# Compensation rule for channelling and blocking dips

**Conventions.** A particle of mass $m$ moves classically and elastically in the static potential $U(\mathbf r)$ of a finite crystal. Outside the crystal $U=0$, and the total energy is $E$. For a particle starting from, or reacting with, a lattice atom, $U$ is the potential of all the other atoms; the atom itself enters through its cross section, taken as independent of energy between $E-U$ and $E$. At every reaction site $U<E$, and almost every trajectory started there with energy $E$ leaves the crystal. The yield $\chi$ is normalised to the random yield, which is the yield for $U=0$.

## Problem 1. Flux under isotropic incidence

Particles of energy $E$ arrive from all directions with equal intensity. Find the flux at a point $\mathbf r$ inside the crystal, relative to its value outside. Flux here means the integral of density times speed over all directions, which is the quantity that multiplies a cross section.

**Solution.** By Liouville's theorem the phase-space density is constant along a trajectory. Outside it is $g\,\delta(p^2/2m-E)$ with constant $g$. By time reversal, almost every phase point of energy $E$ at $\mathbf r$ is reached from outside, because its reversed trajectory leaves the crystal. The density at $\mathbf r$ is therefore $g\,\delta(p^2/2m+U-E)$, and the flux is

$$\Phi(\mathbf r)=g\int \frac{p}{m}\,\delta\!\left(\frac{p^2}{2m}+U-E\right)4\pi p^2\,dp=4\pi g\,p_r^2,\qquad p_r^2=2m(E-U).$$

Outside, $p_0^2=2mE$. The ratio is

$$\frac{\Phi(\mathbf r)}{\Phi_0}=1-\frac{U(\mathbf r)}{E}.$$

## Problem 2. The rule on the full sphere

(a) A source at $\mathbf r$ emits isotropically with total energy $E$. Let $\chi_b(\Omega)$ be the number leaving the crystal per solid angle, divided by the number for $U=0$ at the same emission rate. Find $\int(1-\chi_b)\,d\Omega$.

(b) Let $\chi_c(\Omega)$ be the relative flux at $\mathbf r$ for a uniform beam incident against the direction $\Omega$. Relate $\chi_c$ to $\chi_b$, and find $\int(1-\chi_c)\,d\Omega$.

**Solution.** (a) Every emitted particle, apart from a set of measure zero, leaves in some direction. The number is conserved, so $\int\chi_b\,d\Omega=4\pi$ and

$$\int(1-\chi_b)\,d\Omega=0 .$$

(b) Let the emission directions that end in $d\Omega$ fill the solid angle $d\omega$ at $\mathbf r$. Isotropic emission gives $\chi_b\,d\Omega=d\omega$. Now reverse the motion. A beam of intensity $I_0$ per solid angle, filling $d\Omega$, has the flux $I_0\,d\Omega$. Constant phase-space density means that intensity divided by $p^2$ is conserved, so at $\mathbf r$ the intensity is $I_0(1-U/E)$, and it fills $d\omega$. Hence

$$\chi_c(\Omega)=\left(1-\frac{U}{E}\right)\chi_b(\Omega),\qquad \int(1-\chi_c)\,d\Omega=4\pi\,\frac{U(\mathbf r)}{E}.$$

For reactions distributed over several sites, $U$ is replaced by its mean $\langle U\rangle$ over the sites. This is the compensation rule: the blocking integral vanishes, and the channelling integral equals $4\pi\langle U\rangle/E$.

*Check.* Let $U$ be spherically symmetric about $\mathbf r$. Then $\chi_b=1$. A ray with small impact parameter $b$ passes the centre at a distance $b'$, with $p_0b=p_rb'$. The flux at the centre is $(b/b')^2=p_r^2/p_0^2=1-U/E$, as the relation requires.

## Problem 3. Deflection by the next atom of a row

A proton leaves a lattice site at a small angle $\theta$ to an atomic row of spacing $d$. The next atom has atomic number $Z$ and the potential energy

$$V(r)=\frac{k}{r}\,e^{-r/a},\qquad k=\frac{Ze^2}{4\pi\varepsilon_0}.$$

Find the deflection $\varphi$ and the exit angle $\psi$. Take a straight path for the force integral, extend it over the whole line, and set the kinetic energy equal to $E$.

**Solution.** The impact parameter is $b=d\theta$. The transverse momentum gained, divided by $p$, with $pv=2E$, is

$$\varphi=-\frac{1}{2E}\frac{d}{db}\int_{-\infty}^{\infty}V\!\left(\sqrt{b^2+z^2}\right)dz=-\frac{1}{2E}\frac{d}{db}\,2kK_0\!\left(\frac ba\right)=\frac{k}{Ea}\,K_1\!\left(\frac ba\right).$$

The repulsion points away from the row, so $\psi=\theta+\varphi$. With $x=d\theta/a$ and $y=d\psi/a$,

$$y(x)=x+\kappa K_1(x),\qquad \kappa=\frac{kd}{Ea^2}.$$

## Problem 4. Dip and shoulder in the small-angle pattern

The emission is uniform per solid angle around the row.

(a) Show that the exit pattern has an empty cone, and find the yield outside it.

(b) Find the deficit $D(Y)=\int_0^Y(1-\chi)\,2y\,dy$ and its limit for large $Y$.

(c) Repeat (b) without screening.

**Solution.** (a) From $K_1(x)=\int_0^\infty e^{-x\cosh t}\cosh t\,dt$ it follows that $K_1''>0$, so $y(x)$ is convex. It grows without bound for $x\to0$ and for $x\to\infty$. It thus has a single minimum $y_c=y(x_c)$, fixed by

$$1=\kappa\left[K_0(x_c)+\frac{K_1(x_c)}{x_c}\right].$$

No proton exits at $y<y_c$. For $y>y_c$ there are two emission angles, $x_-<x_c<x_+$. Since $\chi\,y\,dy$ collects $x\,dx$ from both,

$$\chi(y)=\sum_{\pm}\frac{x_\pm}{y\,|y'(x_\pm)|}\qquad(y>y_c).$$

The yield diverges at the edge, where $y'(x_c)=0$.

(b) Protons with $y<Y$ are those emitted between $x_-(Y)$ and $x_+(Y)$. Therefore, for $Y>y_c$,

$$D(Y)=Y^2-x_+^2+x_-^2=\kappa K_1(x_+)\left[2x_++\kappa K_1(x_+)\right]+x_-^2 .$$

As $Y\to\infty$, $x_+\to\infty$ and $x_-\to0$. The function $xK_1(x)$ vanishes for large $x$, so $D\to0$. The shoulder returns the whole area $y_c^2$ that the cone removed.

(c) For $a\to\infty$ at fixed $b$, $K_1(x)$ becomes $1/x$ and $y=x+\kappa/x$. Then $x_++x_-=Y$ and $x_+x_-=\kappa$, which gives $y_c^2=4\kappa$ and

$$D(Y)=Y^2-Y\sqrt{Y^2-4\kappa}\;\longrightarrow\;2\kappa=\tfrac12y_c^2 .$$

Half of the removed area is then missing at small angles. By Problem 2(a) it must reappear at large angles, outside the range of the small-angle map. Compensation close to the dip thus uses the condition $xK_1(x)\to0$, which screening supplies.

## Problem 5. Proton blocking around Ge ⟨110⟩

Protons of 400 keV leave Ge lattice sites at 300 K, close to a ⟨110⟩ row. Treat the pair formed by the emitting site and the next atom of the row. Use $Z=$ 32, an atomic mass of 72.6 amu, an assumed row spacing $d=$ 0.4 nm and an assumed screening length $a=$ 0.015 nm. The Debye temperature is $\Theta=$ 373 K (compiled value, Råsander 2015). Emission is uniform per solid angle over the pattern.

(a) Find the blocking cone, and follow its compensation.

(b) Include thermal displacements: find the yield on the axis and at $y=2$, and the integral over the pattern.

(c) Find the residual of the rule for the reversed experiment, in which protons are incident on the undisplaced pair.

**Solution.** (a) The parameters give $\kappa=$ 0.205. The condition of Problem 4(a) yields $x_c=$ 0.465 and $y_c=$ 0.837, so the half-angle of the cone is $\psi_c=y_ca/d=$ 0.0314 rad. Its solid angle is $\pi\psi_c^2=$ 0.00309 sr. The deficit inside a growing circle $y<Y$ is:

| $Y$ | $\psi=Ya/d$ (rad) | $x_-$ | $x_+$ | $D(Y)/y_c^2$ |
|---|---|---|---|---|
| 1 | 0.0375 | 0.258 | 0.835 | 0.528 |
| 2 | 0.0750 | 0.106 | 1.97 | 0.185 |
| 3 | 0.113 | 0.0693 | 2.99 | 0.0779 |
| 5 | 0.188 | 0.0412 | 5.00 | 0.0143 |

The entries fall along the table, and the last one is below 2 percent. The shoulder of this model thus refills the dip within the tabulated angles to that accuracy.

The circle radius $Y$ is varied in the plot of the deficit $D(Y)/y_c^2$, with and without screening, at fixed $\kappa=$ 0.205; each curve is divided by its own $y_c^2$. With screening the deficit falls towards zero, whereas without it the curve levels off at one half of the removed area.

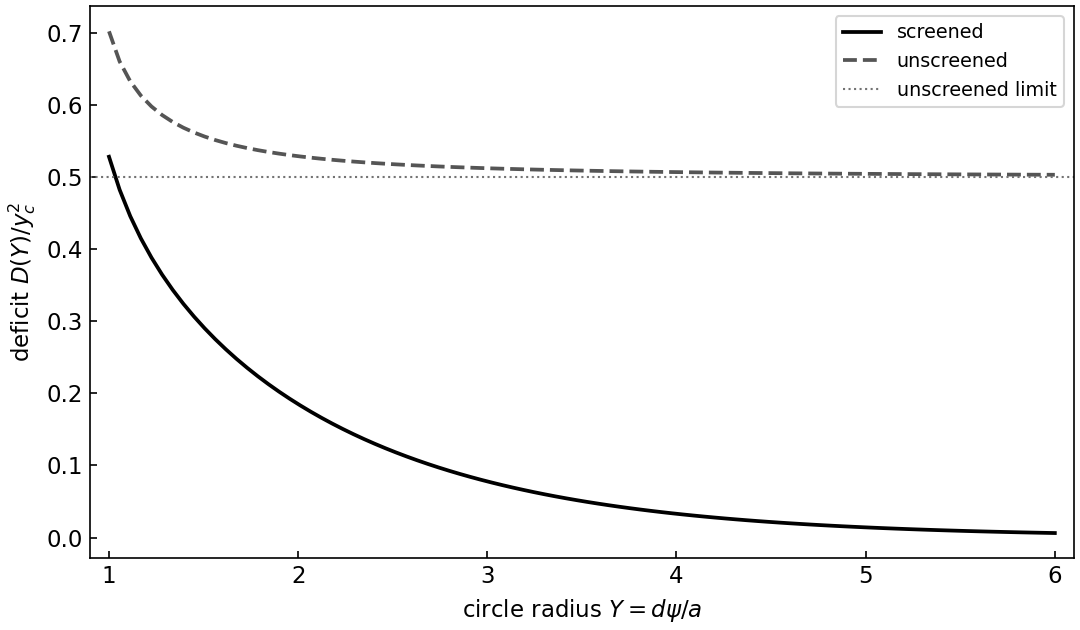

(b) *Static lattice.* The proton covers one spacing in the time $d/v$ with $v=\sqrt{2E/m_p}$. The product of this time and the Debye angular frequency $k_B\Theta/\hbar$ is 0.00223. The two atoms are therefore taken at fixed, displaced positions during each flight.

*Amplitude.* In the harmonic Debye model each mode of angular frequency $\omega$ contributes $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$ to the mean square displacement along one axis. With the normalised spectrum $3\omega^2/\omega_D^3$ and $s=\omega/\omega_D$,

$$u^2=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1 s\,\coth\!\left(\frac{s\Theta}{2T}\right)ds ,$$

which gives $u=$ 0.00671 nm.

*Shift of the pattern.* Let the next atom be displaced by $\mathbf s$ across the row, relative to the emitter. The impact vector is $\mathbf b=d\boldsymbol\theta-\mathbf s$, and the exit direction obeys

$$\boldsymbol\psi-\frac{\mathbf s}{d}=\frac{\mathbf b}{d}+\varphi(b)\,\frac{\mathbf b}{b}.$$

This is the former map, shifted by $\mathbf s/d$. For independent displacements of the two atoms, $\mathbf s$ has the variance $2u^2$ along each axis. The thermal pattern is the static one convolved with a Gaussian, whose standard deviation in the variable $y$ is $\sigma=\sqrt2\,u/a=$ 0.633. Replacing $\chi\,y\,dy$ by $x\,dx$ as in Problem 4 gives

$$\chi_T(y)=\frac{1}{\sigma^2}\int_0^\infty x\,\exp\!\left[-\frac{y^2+y(x)^2}{2\sigma^2}\right]I_0\!\left(\frac{y\,y(x)}{\sigma^2}\right)dx .$$

On the axis $\chi_T(0)=$ 0.614. At $y=2$, which is $\psi=$ 0.0750 rad, $\chi_T=$ 1.034. The first value lies below the random yield, in the dip, and the second lies above it, in the shoulder.

*Integral.* Convolution with a normalised Gaussian leaves the integral of $1-\chi$ over the plane unchanged. With Problem 4(b),

$$\int_0^\infty(1-\chi_T)\,2y\,dy=\int_0^\infty(1-\chi)\,2y\,dy=0 .$$

Thermal motion fills the dip and lowers the edge of the shoulder, while the compensation stays complete in the small-angle map.

(c) The potential of the next atom at the reaction site is $U=(k/d)\,e^{-d/a}=$ 3.02 × 10⁻¹⁰ eV. Problem 2(b) gives

$$\int(1-\chi_c)\,d\Omega=4\pi\,\frac UE ,$$

which is 9.49 × 10⁻¹⁵ sr. Divided by the solid angle of the blocking cone this is 3.07 × 10⁻¹². For the incident beam the shoulders therefore compensate the dip up to this fraction of the cone, and for the emitted protons the integral over the full sphere is zero.